Shrinkage of a clamped resist film that loses its protecting fragments

A resist film of thickness L₀ and density ρ₀ is baked after exposure. Acid cleaves protecting groups, the fragments leave as vapour, and the film ends with thickness L and density ρ. The relation to be derived is

L/L₀ = (1 − w x)(ρ₀/ρ).

Here x is the fraction of the initially protected groups that the bake has cleaved, with 0 ≤ x ≤ 1. The number w is the mass that would leave if every protected group were cleaved and every fragment escaped, divided by the mass of the film before the bake.

Work with a sheet of paper over the text. At each "Predict", write down your answer before you read on.

Premises

P1. The initial state is the exposed film just before the bake. No group has been cleaved yet, so x = 0 there.

P2. Each cleavage releases one fragment molecule of the same kind. The fragment takes part in no further reaction.

P3. Every released fragment escapes from the film. Nothing else enters or leaves.

P4. The film is clamped laterally: each piece of material stays above the same patch of substrate and moves along the film normal alone. This describes the interior of a uniformly exposed pad that adheres to a rigid substrate.

P5. Composition and density are uniform through the film, before and after the bake. Step 7 relaxes this premise for x.

P6. Each density is the mass per volume of the clamped film in the very state in which its thickness is taken. Any effect of temperature or stress on the volume is then contained in ρ₀ and ρ.

Step 1. Identify what leaves

Take a polymer whose protected unit carries a tert-butyl ester. With R for the rest of the unit, the cleavage is

R–COO–C(CH₃)₃ + H⁺ → R–COOH + CH₂=C(CH₃)₂ + H⁺.

Predict: is the mass lost per cleavage that of the tert-butyl group, C₄H₉, or that of something else?

Count the atoms. The ester side contains C₄H₉ bonded to oxygen. After the reaction, that oxygen carries a hydrogen atom. The departing molecule is therefore C₄H₈, one hydrogen lighter than the group that was attached. The proton on the left reappears on the right, so the acid contributes nothing to the mass balance.

For a methacrylate unit the same count reads

C₈H₁₄O₂ → C₄H₆O₂ + C₄H₈.

Both sides contain 8 carbon, 14 hydrogen and 2 oxygen atoms. If M_P is the mass of the protected unit, M_A that of the acid unit left in the chain and M_V that of the volatile molecule, then

M_P = M_A + M_V.   (1)

Step 2. Turn the composition into w

Let the polymer have N repeat units in the film. A fraction f of them is protected, with mass M_P each. The remaining fraction 1 − f consists of units of mass M_N that do not react. Take the polymer mass as the sum of its unit masses, so end groups are left out of the model. The mean unit mass is

M̄ = f M_P + (1 − f) M_N.   (2)

The film also contains non-volatile additives, such as the acid generator and the quencher. Let a be their share of the initial film mass.

Predict: does adding such material raise or lower w?

The polymer mass is N M̄, and it makes up the share 1 − a of the film mass m₀. Hence

m₀ = N M̄/(1 − a).

Complete cleavage releases f N molecules of mass M_V, which together weigh f N M_V. Dividing by m₀ gives

w = f N M_V (1 − a)/(N M̄) = (1 − a) f M_V/M̄.   (3)

The number of units cancels. At fixed polymer composition w falls in proportion to 1 − a, because the additives add to the initial mass and release nothing.

Equation (3) also bounds w. By (1), M_V is smaller than M_P, and by (2), f M_P is at most M̄. For f > 0 this gives f M_V < M̄, and so w < 1. The factor 1 − w x is therefore positive for every x from 0 to 1.

Step 3. Write the mass balance

Predict: if half of the protected groups have been cleaved, what fraction of the initial film mass remains?

By P2 each cleavage releases the same mass, so the released mass is proportional to the number of cleavages. It is zero at x = 0 and w m₀ at x = 1. At any x it is w x m₀. By P3 all of it has left and nothing else has changed the mass, so the remaining mass is

m = m₀ − w x m₀ = m₀(1 − w x).   (4)

For x = 1/2 the remaining fraction is 1 − w/2.

A useful check is to weigh what stays instead of what leaves. Per repeat unit, the chain keeps f(1 − x) protected units, f x acid units and 1 − f inert units. The mean mass is then

f(1 − x) M_P + f x M_A + (1 − f) M_N = M̄ − f x (M_P − M_A) = M̄ − f x M_V.

Divide by M̄, weight with the polymer share 1 − a and add the unchanged additive share a:

m/m₀ = a + (1 − a)(1 − f x M_V/M̄) = 1 − w x.

The two counts agree.

Predict: what replaces x in (4) if a share e of the released fragments escapes and the rest stays dissolved in the film?

The mass that leaves is then e w x m₀, so x is replaced by e x. A mass measurement by itself thus yields the product e x. Complete escape, e = 1, is what allows x to stand alone in the result.

Step 4. Let the clamp turn volume into thickness

Mass has been dealt with. Thickness is a length, so the next link is geometry.

Predict: if the volume shrinks by a factor J, does the thickness shrink by J or by the cube root of J?

Describe the deformation by three stretch factors, one for each direction. The volume changes by their product. By P4 the two in-plane factors are 1. If the thickness factor is s = L/L₀, the volume ratio is

J = 1 · 1 · s = L/L₀.   (5)

The thickness takes the whole volume change. A body free to shrink equally in all directions would have three equal factors q with q³ = J, hence q = J^(1/3). For 0 < J < 1 the cube root is larger than J, so the clamped film loses a larger fraction of its thickness than the free body does at the same volume ratio.

Equation (5) can also be read from areas. The film above a substrate area A has volume A L₀ before the bake and A L after it. The same A appears in both because no material has moved sideways.

Step 5. Combine mass and geometry

Predict: you have the mass ratio from (4) and the volume ratio from (5). Which quantity links them, and will it appear as ρ/ρ₀ or as ρ₀/ρ?

Density links mass to volume. Over the area A,

m₀ = ρ₀ A L₀ and m = ρ A L.

Insert both in (4):

ρ A L = ρ₀ A L₀ (1 − w x).

Divide by ρ A L₀, which is positive:

L/L₀ = (1 − w x)(ρ₀/ρ).   (6)

This is the stated relation. The final density stands in the denominator because a denser film holds the same remaining mass in a smaller thickness.

Test (6) at its ends. With x = 0 and ρ = ρ₀ it gives L = L₀. With ρ = ρ₀ and any x it gives L/L₀ = 1 − w x, so the relative thickness loss equals the relative mass loss.

Now suppose the departing molecules leave their whole volume behind as pores.

Predict: what is the final density, and what does (6) say about the thickness?

The volume is unchanged while the mass has fallen, so ρ = ρ₀(1 − w x). Equation (6) then gives L = L₀. Loss of mass alone does not fix the shrinkage; the density must be known too. For any ρ between ρ₀(1 − w x) and ρ₀, the thickness ratio lies between 1 and 1 − w x. If ρ exceeds ρ₀, the ratio falls below 1 − w x.

Step 6. Separate the two causes of shrinkage

Define the relative shrinkage S = 1 − L/L₀. The aim is to split it into a part from lost mass and a part from densification.

Predict: is the densification part simply 1 − ρ₀/ρ?

Start from (6), and add and subtract 1 − w x:

S = 1 − (1 − w x)(ρ₀/ρ)
  = [1 − (1 − w x)] + (1 − w x) − (1 − w x)(ρ₀/ρ)
  = w x + (1 − w x)(1 − ρ₀/ρ).   (7)

The first term is the shrinkage at constant density. The second is the further change when the remaining material goes from ρ₀ to ρ. It carries the factor 1 − w x because the material that has left can no longer be compacted. This split follows a convention: mass is removed first and the density is changed second.

Next ask how the thickness moves as the reaction proceeds. Let ρ be a differentiable function of x, with w and ρ₀ fixed. Take the logarithm of (6) and differentiate:

d ln L/dx = −w/(1 − w x) − d ln ρ/dx.   (8)

Predict: can the film become thicker while it loses mass?

Equation (8) is positive when ln ρ falls with x faster than at the rate w/(1 − w x). The film then expands although it loses mass. If the density stays constant or rises with x, both terms are zero or negative, and for w > 0 the thickness decreases.

Step 7. Allow the conversion to vary with depth

Let x depend on the initial depth z, while the initial composition, the initial density ρ₀ and the final density ρ remain uniform. The clamp holds for each thin layer separately, and each layer loses its own fragments. Apply (6) to a layer of initial thickness dz. Its final thickness is

dz′ = (1 − w x(z))(ρ₀/ρ) dz.   (9)

Predict: which average of x sets the total thickness, the one over the initial depth or the one over the final depth?

Integrate (9) from z = 0 to z = L₀. Write ⟨x⟩ for the average over the initial depth, which is the integral of x(z) dz divided by L₀. Then

L/L₀ = (ρ₀/ρ)(1 − w⟨x⟩).   (10)

The initial depth supplies the correct average, because equal initial layers held equal numbers of protected groups.

The average over the final depth weights each layer by dz′ instead. Call it x_f. The uniform factor ρ₀/ρ cancels between numerator and denominator:

x_f = ⟨x(1 − w x)⟩/⟨1 − w x⟩ = (⟨x⟩ − w⟨x²⟩)/(1 − w⟨x⟩).

Subtract ⟨x⟩ and bring the terms over the common denominator:

x_f − ⟨x⟩ = (⟨x⟩ − w⟨x²⟩ − ⟨x⟩ + w⟨x⟩²)/(1 − w⟨x⟩)
         = −w(⟨x²⟩ − ⟨x⟩²)/(1 − w⟨x⟩).   (11)

The bracket in the numerator is the variance of x over the initial depth, which is never negative. So x_f is at most ⟨x⟩. For w > 0, equation (9) makes a strongly converted layer end up thinner than a weakly converted layer of the same initial thickness, so it counts for less in the final depth. For uniform x the variance is zero and the two averages coincide.

Step 8. Read the conversion back from the thickness

Suppose L₀, L, w and both densities are known, with w > 0. Multiply (6) by ρ/ρ₀ and solve for x:

x = [1 − (ρ/ρ₀)(L/L₀)]/w.   (12)

Suppose instead that someone knows the thicknesses and sets ρ = ρ₀. The conversion inferred in that way is

x_c = (1 − L/L₀)/w = S/w.

Predict: if the film has in fact become denser, is x_c too high or too low?

Insert (7) for S and divide by w:

x_c = x + (1 − w x)(1 − ρ₀/ρ)/w.   (13)

For ρ > ρ₀ the added term is positive, so x_c is too high. Shrinkage that came from compaction has been booked as lost fragments. The division by w enlarges the error: at a given mass loss w x and a given density ratio, a film with a smaller w yields a larger error in x.

Numerical illustration: a negative-tone-developed ArF pad

Consider a wide, uniformly exposed pad in a model ArF resist. An organic developer removes the unexposed surroundings, and the exposed pad remains as the pattern. Take it as a further premise that development and drying leave the mass, lateral position and density of the pad interior unchanged. The height of the finished pattern is then the L of equation (6).

The protected unit is tert-butyl methacrylate, C₈H₁₄O₂, and the inert unit is a lactone methacrylate, C₈H₁₀O₄. The atomic masses are 1.008 amu for H, 12.011 amu for C and 15.999 amu for O. They give

M_V = 56.11 amu for C₄H₈,
M_P = 142.20 amu,
M_N = 170.16 amu.

The other model inputs are:

initial thickness L₀ = 100 nm (given);
protected fraction of units f = 0.5 (assumed);
additive mass share a = 0.08 (assumed);
deprotected fraction x = 0.8 (assumed);
density before the bake ρ₀ = 1.20 g/cm³ (assumed);
density after the bake ρ = 1.26 g/cm³ (assumed).

Predict: will the pad end above or below the height (1 − w x)L₀?

The density has risen, so it must end below. First find w. Equation (2) gives M̄ = 156.18 amu, and equation (3) gives

w = 0.1653.

The mass lost is the fraction w x = 0.1322 of the initial film mass, which leaves 1 − w x = 0.8678. The density factor is ρ₀/ρ = 0.9524. Equation (6) then gives

L/L₀ = 0.8265, and L = 82.65 nm.

The pattern has lost 17.35 nm of height. By the split in (7), 13.22 nm comes from the escaped fragments and 4.13 nm from densification.

Predict: what conversion would you infer from this height if you set ρ = ρ₀?

Equation (13) gives x_c = 1.05, against the x = 0.8 that was put in. A conversion above 1 is impossible, so in this model the height alone already rules out constant density. With the two densities restored, equation (12) returns x = 0.800, and the pattern height of 82.65 nm is accounted for.

The plot below shows the final thickness from equation (6) against x, with L₀ = 100 nm and w = 0.1653 held fixed, once for ρ = ρ₀ = 1.20 g/cm³ and once for ρ = 1.26 g/cm³. The line for the densified film meets the pattern height at x = 0.8, while the line for constant density stays above that height all the way to x = 1.

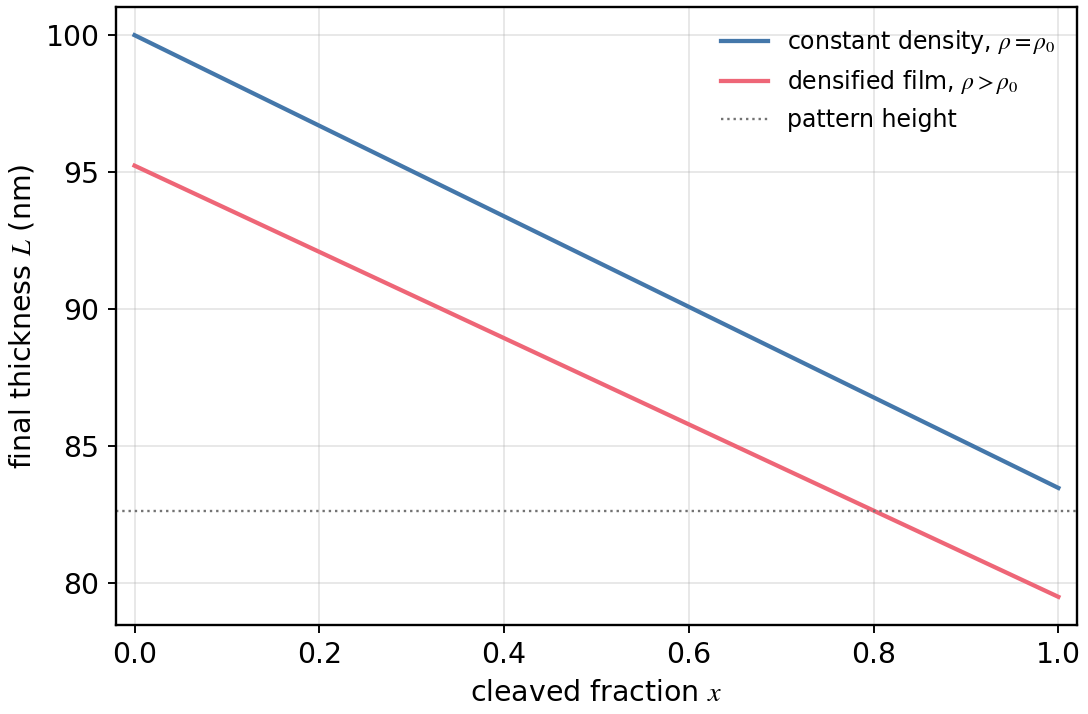

